Working notes: separating a Weibull slope from a thickness spread in thin SiO2

The question

I have breakdown times of equal-area capacitors with a nominally 1.5 nm SiO2 film, all stressed at the same voltage and temperature. The capacitors sit in groups, which I call sites. I want three things from the times: the Weibull slope β, the median scale time η0, and the thickness spread σ_d from site to site. Then I want the fraction failed at an early time, with its error.

The data, made for this exercise and rounded as readings would be:

sites: J = 200
capacitors per site: n = 50
mean of ln(t/1 s) over all capacitors: m = 8.73
variance of ln t inside a site, divisor n − 1, averaged over sites: W = 1.14
variance of the J site means of ln t, divisor J − 1: B = 0.101

Premises

1. Inside a site the film has one thickness d, and breakdown times are independent with P(time > t) = exp[−(t/η)^β].
2. β is the same at all sites.
3. ln η is linear in d: ln η = ln η0 + g ln10 (d − d0), with d0 = 1.5 nm and an assumed g = 6 decades per nm.
4. The site thicknesses are independent draws from a normal distribution with mean d0 and standard deviation σ_d.

So ln η is normal across sites, with mean ln η0 and standard deviation s = g σ_d ln10. Since ln η0 is the mean of a normal variable, η0 is the median of η.

From the model to the data

I set E = (t/η)^β. By premise 1, P(E > e) = exp(−e), so E is exponential with mean 1, and

ln t = ln η + (1/β) ln E.

The moments of E give ⟨E^u⟩ = Γ(1 + u), so the cumulants of ln E are the derivatives of ln Γ(1 + u) at u = 0. The first four are −γ, π²/6, −2ζ(3) and π⁴/15, where γ is Euler's constant. Inside a site, the r-th cumulant of ln t for r ≥ 2 is therefore that number divided by β^r. I call it κr:

κ2 = π²/(6β²), κ3 = −2ζ(3)/β³, κ4 = π⁴/(15β⁴) = (12/5) κ2².

For a capacitor picked at random from a random site, η and E are independent and the variances add:

Var(ln t) = π²/(6β²) + s².

This is one equation for two unknowns, so the pooled variance alone can't separate β from s. The grouping supplies the second equation. A site mean contains ln η once and the average of n independent terms, which gives the expected values

⟨W⟩ = π²/(6β²), ⟨B⟩ = s² + π²/(6β²n), ⟨m⟩ = ln(η0/1 s) − γ/β.

Inverting

I equate the data to their expected values and solve:

β = π/√(6W) = 1.20
s² = B − W/n = 0.0782, so s = 0.280
η0 = (1 s) exp(m + γ/β) = 1.00 × 10⁴ s
σ_d = s/(g ln10) = 0.0202 nm

The inferred spread is 1.35% of the nominal thickness. It belongs to the model, because it rests on the assumed g and on premise 3, which assigns all of s to thickness.

How the data scatter

For n independent draws with cumulants κr and mean μ, let x be the sample mean and v the sample variance with divisor n − 1. The standard sampling results are

Var(v) = κ4/n + 2κ2²/(n − 1)
Cov(x, v) = κ3/n
Cov((x − μ)², v) = κ4/n².

The random site value ln η shifts x but leaves v alone, and it is independent of v. It therefore adds nothing to the two covariances. Being normal, it also adds nothing to the third and fourth cumulants of a site mean, which are κ3/n² and κ4/n³.

Next I average over J independent sites. The products of deviations of two different site means, which enter B, are uncorrelated with W: in each such product at least one factor is independent of the v considered and has mean zero. The result is

Var(m) = (s² + κ2/n)/J
Var(W) = [κ4/n + 2κ2²/(n − 1)]/J
Var(B) = 2(s² + κ2/n)²/(J − 1) + κ4/(n³J)
Cov(m, W) = κ3/(nJ)
Cov(m, B) = κ3/(n²J)
Cov(W, B) = κ4/(n²J).

For numbers I replace κ2 by W and s² + κ2/n by B, and take κ3 and κ4 from the inferred β. The standard errors are 0.0225 for m, 0.0240 for W and 0.0101 for B.

Errors of the inferred parameters

I propagate to first order in the deviations of the data.

Slope. From β = π/√(6W), δβ/β = −δW/(2W). This gives β = 1.20 ± 0.013.

Spread. From s² = B − W/n,

Var(s²) = Var(B) + Var(W)/n² − 2 Cov(W, B)/n.

The three κ4 terms are κ4/(n³J) with weights 1, 1 and −2, so they cancel. What remains is

Var(s²) = 2(s² + κ2/n)²/(J − 1) + 2κ2²/[n²(n − 1)J].

The skewed shape of the Weibull law has dropped out of this error. Here the second term is less than a hundredth of the first. With δs = δ(s²)/(2s), I get s = 0.280 ± 0.018.

The first term is larger than 2s⁴/(J − 1), whatever n is. Hence the relative standard error of s stays above 1/√[2(J − 1)], here 5.01%. More capacitors at the same sites can't take me below that; more sites can.

Thickness. Since σ_d = s/(g ln10),

δσ_d/σ_d = δ(s²)/(2s²) − δg/g.

The data give σ_d = 0.0202 ± 0.0013 nm at the assumed g. A small fractional increase of g lowers σ_d by the same fraction.

Scale time. The derivative of γ/β with respect to W is c = γ/(2βW), so

Var(ln η0) = Var(m) + 2c Cov(m, W) + c² Var(W).

The relative standard error of η0 is 2.17%. The covariance is negative, so it reduces this error.

The early failures

For a capacitor from a random site, the failed fraction is the average over η

F(t) = ⟨1 − exp[−(t/η)^β]⟩.

For y ≥ 0, y − y²/2 ≤ 1 − exp(−y) ≤ y. I put y = (t/η)^β and use the normal average ⟨η^(−β)⟩ = η0^(−β) exp(β²s²/2). The upper bound is

F ≈ (t/η0)^β exp(β²s²/2).

By the lower bound, this overstates F by at most the fraction ½ (t/η0)^β exp(3β²s²/2) of itself. As t → 0 that fraction vanishes, and a plot of ln F against ln t has slope β. The thickness spread raises the line without tilting it.

At t = 2 s the bound on that fraction is 2.1 × 10⁻⁵, and

F = 3.81 × 10⁻⁵.

The factor exp(β²s²/2) is 1.06.

Its error

I express ln F through the data, with L = ln(t/1 s):

ln F = β(L − m) − γ + π²B/(12W) − π²/(12n), β = π/√(6W).

The derivatives are

∂ln F/∂m = −β
∂ln F/∂W = −[β(L − m) + β²B]/(2W)
∂ln F/∂B = β²/2.

At t = 2 s they are −1.20, 4.17 and 0.721. The derivative with respect to W is positive: a larger W means a smaller β, hence more early failures. Summing the products of derivatives with the variances and covariances above, I find a standard error of 0.111 in ln F. One standard error either way takes F from 3.41 × 10⁻⁵ to 4.26 × 10⁻⁵. The term in Var(W) supplies 82% of the variance of ln F. The early forecast thus depends mainly on how well I know the scatter inside the sites.

Rounding is a separate error. Half a unit in the last printed digit is 0.005 for m, 0.005 for W and 0.0005 for B. If all three conspire, ln F moves by 0.027 to first order, less than its standard error.

What I would get by ignoring the sites

Suppose I pool all times and match one Weibull law to the mean m and the variance W + s². Its slope is

β_a = π/√[6(W + s²)] = β/√(1 + 6β²s²/π²) = 1.16,

which is below β because s² > 0. Its scale time follows from ln(η_a/1 s) = m + γ/β_a. At t = 2 s this law gives F_a = 4.94 × 10⁻⁵, which is 1.30 times the value from the separated parameters. The two logarithms differ by 2.3 standard errors of ln F.

At low F the ratio F_a/F varies as t^(β_a − β), so it grows as t falls. Under these premises, the slope to carry toward early times is the β from inside the sites, together with the factor exp(β²s²/2).

The pooled forecast lies above the one-standard-error range of F at every time shown, and it pulls further away toward early times. The curves give F_a, and F shifted by one standard error of ln F either way, all divided by the early-time F from the separated parameters. The data are held at m = 8.73, W = 1.14 and B = 0.101, with J = 200 sites of n = 50 capacitors.

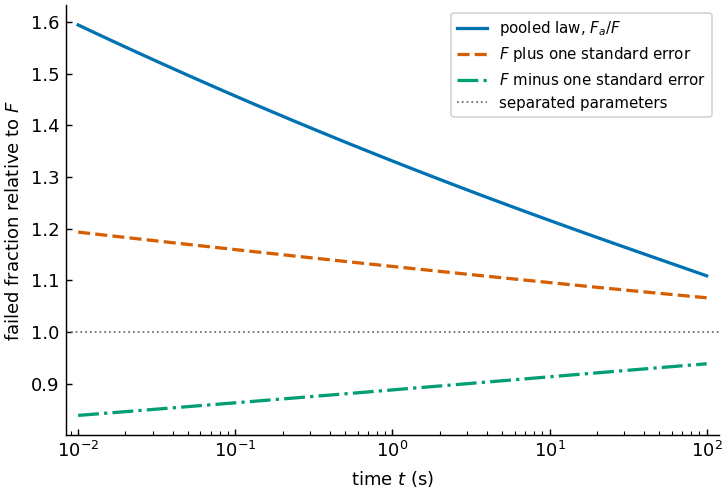

Result

β = 1.20 ± 0.013
η0 = 1.00 × 10⁴ s, with a relative standard error of 2.17%
σ_d = 0.0202 ± 0.0013 nm, for the assumed g
F(2 s) = 3.81 × 10⁻⁵, with a standard error of 0.111 in ln F